In a hot metal, a conduction electron carries two memories away from any moment: its direction of motion and its energy relative to the Fermi level, $\varepsilon-\mu$. Collisions with phonons erase both, but at different rates. The example follows an electron in copper, modelled with equilibrium Debye phonons (Debye temperature $\Theta=340$ K), no umklapp processes, and energy exchange treated as diffusion, the limit of phonon energies small compared with $k_BT$. Time is counted in turning times, the time in which the average direction falls to $1/e$. The energy curves average over electrons in the thermal layer around the Fermi level, weighted by the square of their starting $\varepsilon-\mu$.

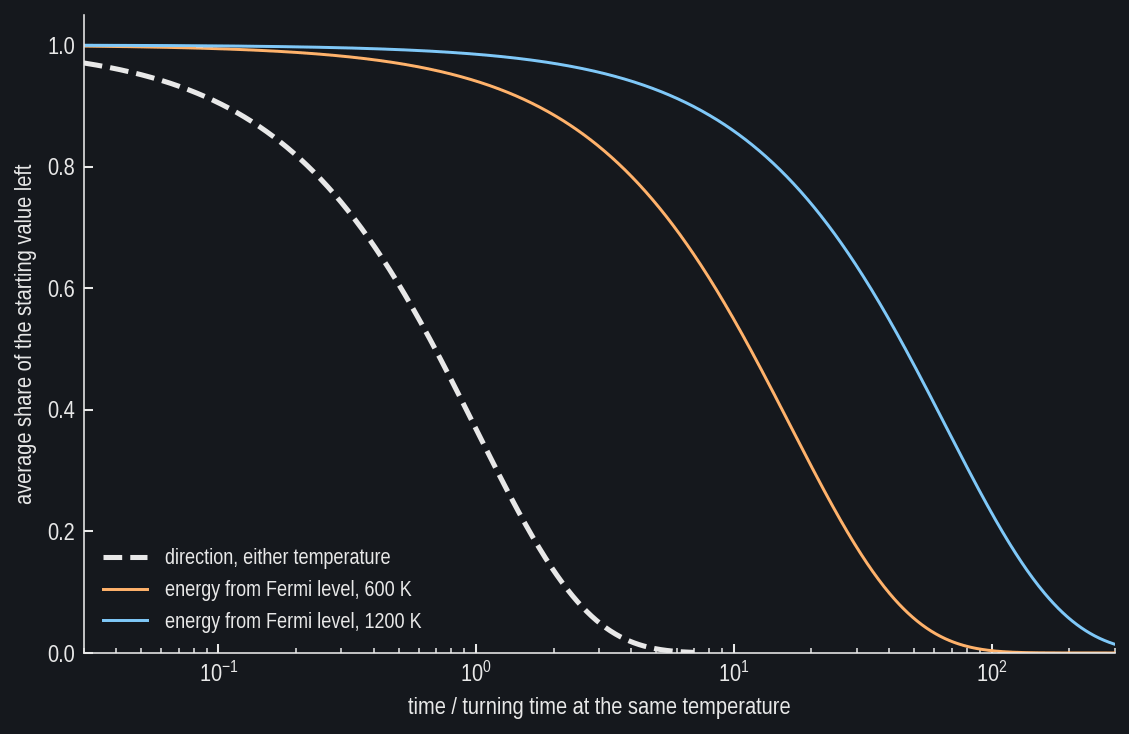

The electron loses its direction first. A phonon's wave number can be comparable with the Fermi wave number, so a few collisions are enough to turn the electron. Where the dashed curve reaches the floor, the solid curves still stand high: the electron now moves in a random direction, yet remains recognisably hot or cold.

Its energy changes by a random walk. Each phonon absorbed or emitted shifts it by at most $k_B\Theta$, and the memory fades only when the walk has covered the thermal layer, whose width is of order $k_BT$. The times at which the orange and blue curves cross 0.5 show the effect of temperature. Their ratio is four, and the same horizontal shift carries one whole curve onto the other. Doubling $T$ doubles the width to be covered while the steps keep their size, and a random walk over twice the distance needs four times as many steps.

In seconds the ratio is smaller. Phonon numbers grow in proportion to $T$ in this limit, so a turning time at 1200 K is half as long as at 600 K. The energy memory therefore lasts $4\times\tfrac12=2$ times as long in the hotter metal, even though the electron collides twice as often.

The electron contributes to a heat current only while it keeps both memories. The surviving contribution is thus the product of the dashed curve and a solid one, and its time integral gives the Lorenz ratio $L=\kappa_e/(\sigma T)$, with $\kappa_e$ the electronic thermal and $\sigma$ the electrical conductivity, relative to its elastic value $L_0$:

$$\frac{L}{L_0}=\int_0^\infty e^{-s}\,C_T(s)\,ds ,$$

where $s$ is the time in turning times and $C_T$ the solid curve for temperature $T$. While $C_T$ falls almost linearly during the first few turning times, the integral is close to $C_T(1)$. The orange curve at $10^0$ lies about 0.06 below one, so $L$ at 600 K is about 6 per cent below $L_0$; the blue curve at the same place gives the deficit at 1200 K. These are leading-order estimates, which the large scattering angles in copper reduce somewhat. The Wiedemann–Franz law recovers on heating because the electron is turned many times before its energy is forgotten.